# Overflow rinse with carry-over and an impure feed

## Problem

A batch of 50 wafers of diameter 300 mm is lifted out of an HF bath and immersed in an overflow rinse tank. Each wafer carries a film of bath liquid into the tank. The feed water itself contains some fluoride.

(a) Find the fluoride concentration $C_0$ just after immersion.
(b) Derive the concentration $C(t)$ during the rinse.
(c) Find the time $t_r$ at which a target $C_t$ is reached, and state which targets can be reached.
(d) Show how the feed impurity changes $t_r$, and find the volume of water used.
(e) Evaluate the results for the data in part (e).

## Premises and conventions

Concentration means the amount of fluorine in all dissolved forms per volume of liquid. Reactions that convert HF, F⁻ and HF₂⁻ into one another leave this total unchanged.

| Symbol | Meaning |
|---|---|
| $V$ | liquid volume in the tank with the wafers in place, film included |
| $v$ | volume of the carried-over film, $0<v<V$ |
| $Q$ | volume flow of the feed, constant, $Q>0$ |
| $C_f$ | concentration in the film, equal to that of the HF bath |
| $C_{in}$ | concentration in the feed, constant, $0\le C_{in}<C_f$ |
| $C_t$ | target concentration in the tank |

1. The tank is full to its weir at all times, and liquid volumes add on mixing.
2. Before immersion the tank holds liquid of concentration $C_{in}$. The liquid displaced by the wafers and their film leaves over the weir at this concentration, before the film mixes in.
3. The film then mixes with the tank liquid at once, at $t=0$. From then on the tank is well mixed, so the overflow has the tank concentration $C(t)$.
4. No fluoride is taken up or released by wafers and walls, and none escapes to the air.

## (a) Concentration after immersion

By premises 1 and 2, the volume $V$ consists of the film, $v$, and the remaining tank liquid, $V-v$. The amount of fluoride is the sum of the two contributions:

$$
VC_0 = vC_f+(V-v)C_{in}.
$$

Division by $V$ and collection of the terms in $C_{in}$ give

$$
C_0=C_{in}+\frac{v}{V}\,(C_f-C_{in}). \tag{1}
$$

Since $0<v/V<1$ and $C_f>C_{in}$, it follows that $C_{in}<C_0<C_f$.

## (b) Concentration during the rinse

The liquid volume is constant and volumes add, so the overflow equals the feed flow $Q$. In a time $dt$ the feed brings in the amount $QC_{in}\,dt$, and the overflow removes $QC\,dt$. The amount in the tank is $VC$. Conservation of fluoride therefore requires

$$
V\frac{dC}{dt}=Q\,(C_{in}-C). \tag{2}
$$

Let $u=C-C_{in}$ be the excess over the feed. Because $C_{in}$ is constant, $du/dt=dC/dt$, and (2) becomes

$$
\frac{du}{dt}+\frac{Q}{V}u=0.
$$

Multiplication by $e^{Qt/V}$ turns the left side into the derivative of a product:

$$
\frac{d}{dt}\left(u\,e^{Qt/V}\right)=0.
$$

The product thus keeps its initial value $u(0)=C_0-C_{in}$. Solving for $u$ and returning to $C$ gives

$$
C(t)=C_{in}+(C_0-C_{in})\,e^{-Qt/V}. \tag{3}
$$

With (1), the same result in terms of the film is

$$
C(t)=C_{in}+\frac{v}{V}(C_f-C_{in})\,e^{-Qt/V}. \tag{4}
$$

**Check by the overflow.** The amount discharged up to time $t$ is the integral of $QC$. From (3),

$$
\int_0^t QC(t')\,dt' = QC_{in}t+V(C_0-C_{in})\left(1-e^{-Qt/V}\right).
$$

The balance demands that this equal the initial amount plus the amount fed minus the amount left, $VC_0+QC_{in}t-VC(t)$. Insertion of (3) into this expression gives the same right-hand side.

## (c) Rinse time and reachable targets

Since $C_0>C_{in}$, the exponential term in (3) is positive and strictly decreasing. It tends to zero as $t\to\infty$. Hence $C(t)$ falls continuously from $C_0$ towards $C_{in}$ without reaching $C_{in}$ at any finite time. Three cases follow:

- For $C_{in}<C_t\le C_0$, the target is reached at exactly one time $t_r\ge0$.
- For $C_t\le C_{in}$, the target is not reached at any finite time.
- For $C_t>C_0$, the tank is below the target from $t=0$, and the required rinse time is zero.

In the first case, setting $C(t_r)=C_t$ in (3) gives

$$
e^{-Qt_r/V}=\frac{C_t-C_{in}}{C_0-C_{in}}.
$$

Both differences are positive, so the logarithm may be taken:

$$
t_r=\frac{V}{Q}\ln\frac{C_0-C_{in}}{C_t-C_{in}}
=\frac{V}{Q}\ln\frac{v\,(C_f-C_{in})}{V\,(C_t-C_{in})},
\qquad C_{in}<C_t\le C_0. \tag{5}
$$

The second form uses (1). As $C_t$ approaches $C_{in}$ from above, the denominator tends to zero and $t_r$ grows without bound.

## (d) Effect of the feed impurity and water use

Hold $V$, $v$, $Q$, $C_f$ and $C_t$ fixed, and let the tank be filled with the feed in question before immersion. The derivative of (5) with respect to $C_{in}$ is

$$
\frac{\partial t_r}{\partial C_{in}}
=\frac{V}{Q}\left(\frac{1}{C_t-C_{in}}-\frac{1}{C_f-C_{in}}\right). \tag{6}
$$

Because $C_t\le C_0<C_f$, the first fraction is the larger one. The derivative is positive, so a less pure feed lengthens the rinse.

For comparison with a fluoride-free feed, let $C_t\le vC_f/V$. The target then does not exceed the initial concentration for either feed, and (5) applies to both. Subtraction of the two times cancels $v/V$:

$$
\Delta t=t_r(C_{in})-t_r(0)
=\frac{V}{Q}\ln\frac{C_t\,(C_f-C_{in})}{C_f\,(C_t-C_{in})}. \tag{7}
$$

The volume of feed water used during the rinse is

$$
W=Qt_r=V\ln\frac{C_0-C_{in}}{C_t-C_{in}}. \tag{8}
$$

The flow cancels. Under the stated premises, a larger $Q$ shortens the rinse in proportion to $1/Q$ but leaves the water use unchanged.

## (e) Numerical illustration

The following data define a model rinse.

| Quantity | Value |
|---|---|
| Number of wafers, $N$ | 50 |
| Wafer diameter, $D$ | 300 mm |
| Film thickness on each face, $\delta$ (assumed) | 0.02 mm |
| Liquid volume, $V$ | 0.06 m³ |
| Feed flow, $Q$ | 0.0006 m³/s |
| Fluoride in the HF bath, $C_f$ | 300 mol/m³ |
| Fluoride in the feed, $C_{in}$ | 0.0005 mol/m³ |
| Target, $C_t$ | 0.001 mol/m³ |

**Film volume.** The film is taken as uniform on both flat faces. Wafer edges and the carrier are taken to bring in no liquid. Each face has area $\pi D^2/4$, so

$$
v=2N\,\frac{\pi D^2}{4}\,\delta=\frac{\pi}{2}ND^2\delta.
$$

This gives $v$ = 141 cm³.

**Initial concentration.** Equation (1) gives $C_0$ = 0.707 mol/m³. The target lies between $C_{in}$ and $C_0$, so it is reached in a finite time.

**Rinse time.** The time constant is $V/Q$ = 100 s. The ratio $(C_0-C_{in})/(C_t-C_{in})$ is 1414, and its natural logarithm is 7.254. Equation (5) then gives

**$t_r$ = 725 s.**

**Cost of the impure feed.** The target also lies below $vC_f/V$, so (7) applies. A fluoride-free feed would reach the target in 656 s. The impurity therefore adds $\Delta t$ = 69.3 s.

$C_{in}$ is varied in the plot of the rinse time $t_r$, with the target held at $C_t$ = 0.001 mol/m³ and $V$, $v$, $Q$ and $C_f$ at their values above. $C_{in}$ lengthens the rinse only moderately while it is well below the target, but $t_r$ climbs ever more steeply as the feed concentration approaches $C_t$.

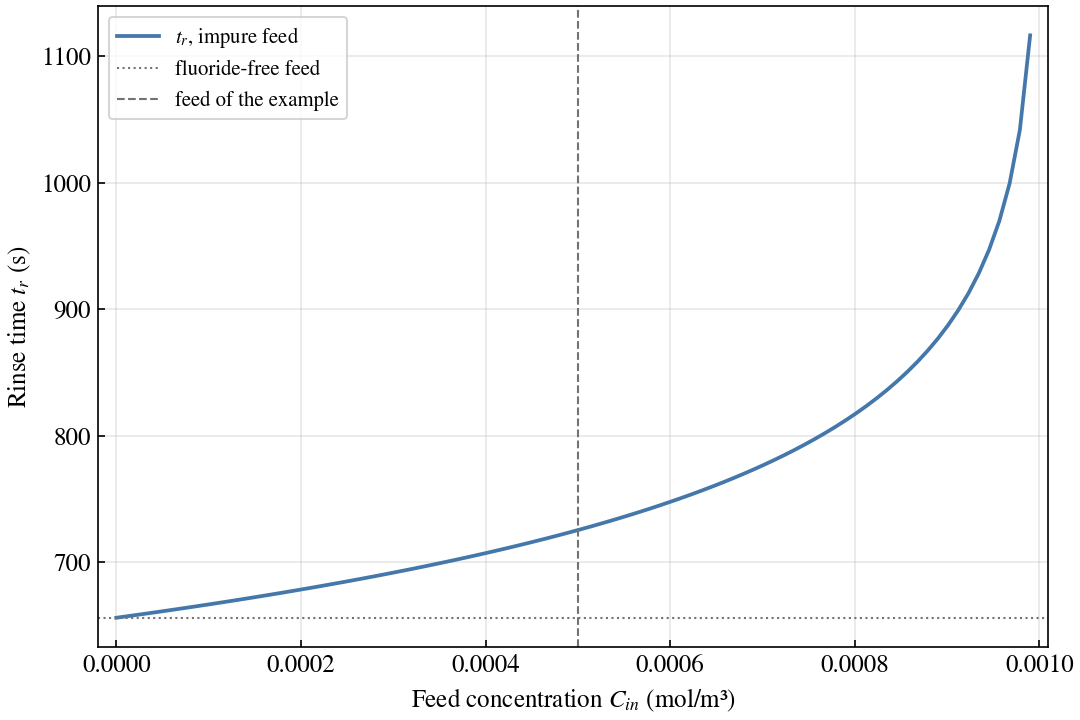

**Water use.** Equation (8) gives $W$ = 0.435 m³, which is 7.25 tank volumes.

The two rinse times and the water use rest on the assumed film thickness. With this feed, no rinse time brings the tank to 0.0005 mol/m³ or below.